# How much do the walls of a thin film weigh?

A thin film with a (001) face holds electrons in four ellipsoidal valleys, with axes along the ⟨111⟩ directions and masses close to those of germanium. In an effective-mass model with hard walls, all four valleys are equally filled on this face.

The walls forbid any net motion along the surface normal $z$. With $w$ the inverse mass tensor of a valley, this replaces $w_{xx}$ along the channel direction $x$ by

$$u_{xx} = w_{xx} - \frac{w_{xz}^2}{w_{zz}}.$$

In the figure, blue includes this constraint and red leaves it out. The mean mass is the reciprocal of the average inverse mass, because the valleys conduct in parallel.

**What does the constraint do to the mean conductivity mass of the (001) film?**

- **A.** It raises it about threefold in every channel direction.
- **B.** It raises it about fivefold along [110] and hardly at all along [-110].
- **C.** It raises it by roughly a quarter in every channel direction.
- **D.** It leaves it unchanged, since $w_{xz}$ sums to zero over the four valleys.

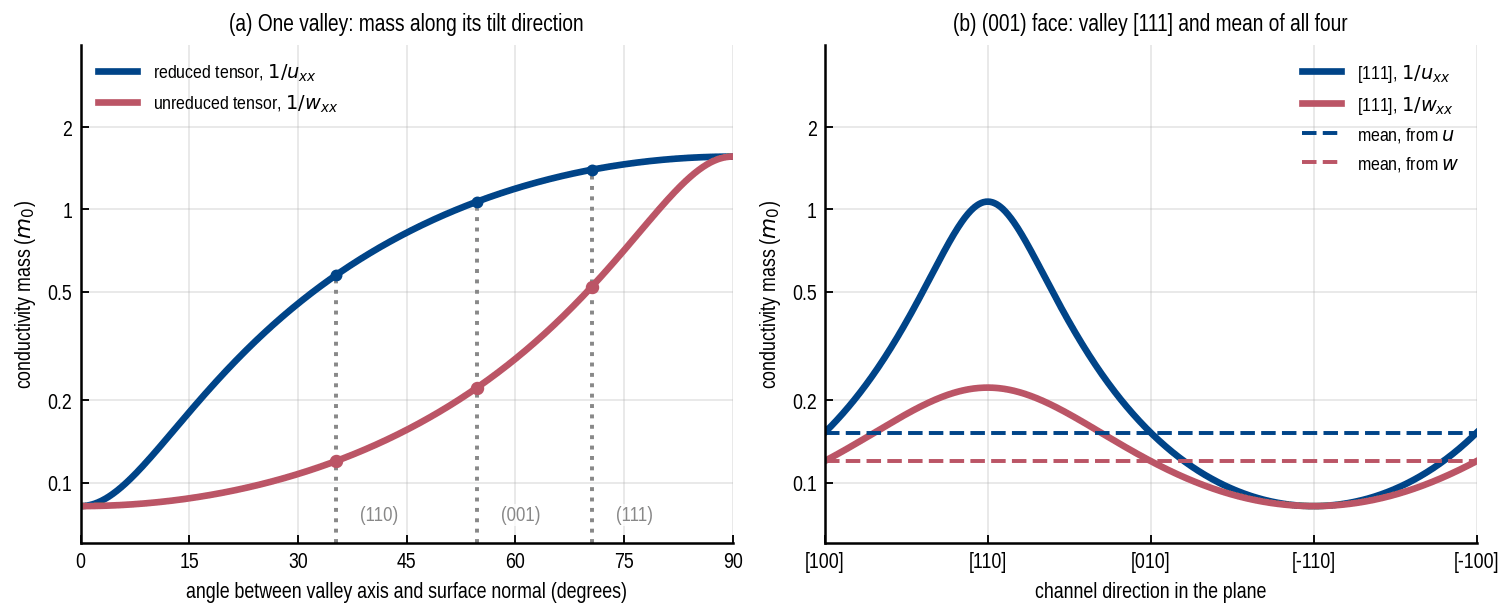

## Answer: C

Take the channel along [110] in panel (b). Valley [111] has its peak here, near 1.1 $m_0$ on the blue curve and 0.22 $m_0$ on the red one. A second valley does the same. The other two are turned by 90° in the plane, so their mass is the one that [111] shows at [-110]: about 0.08 $m_0$, on either curve.

The average inverse masses, in units of $1/m_0$, are then

- with the constraint: $(0.9 + 12.5)/2 = 6.7$
- without it: $(4.5 + 12.5)/2 \approx 8.5$

Their ratio is about 1.27. Turn both numbers back into masses and compare them with the dashed lines. The light pair carries most of the current and does not feel the constraint.

**Why not A?** Three is the average of the factors five and one. But it is inverse masses that add, and the heavy pair contributes little to that sum.

**Why not B?** This describes valley [111] alone. Turning the channel by 90° makes the two pairs swap roles, and both dashed lines stay level at every angle between as well.

**Why not D?** The sum of $w_{xz}$ does vanish, but the constraint subtracts its square, valley by valley. Opposite signs cannot cancel.

## Where the effect is large

Panel (a) gives the range for one valley, with the channel along its tilt direction. On the logarithmic axis, the vertical gap between the curves is the factor by which the constraint raises the mass. It exceeds two from about 15° to 75° and closes at both ends, where $w_{xz}$ vanishes. Compare the gaps at the (110) and (001) dots: the masses differ, yet the factor is the same.

Time and hardware: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
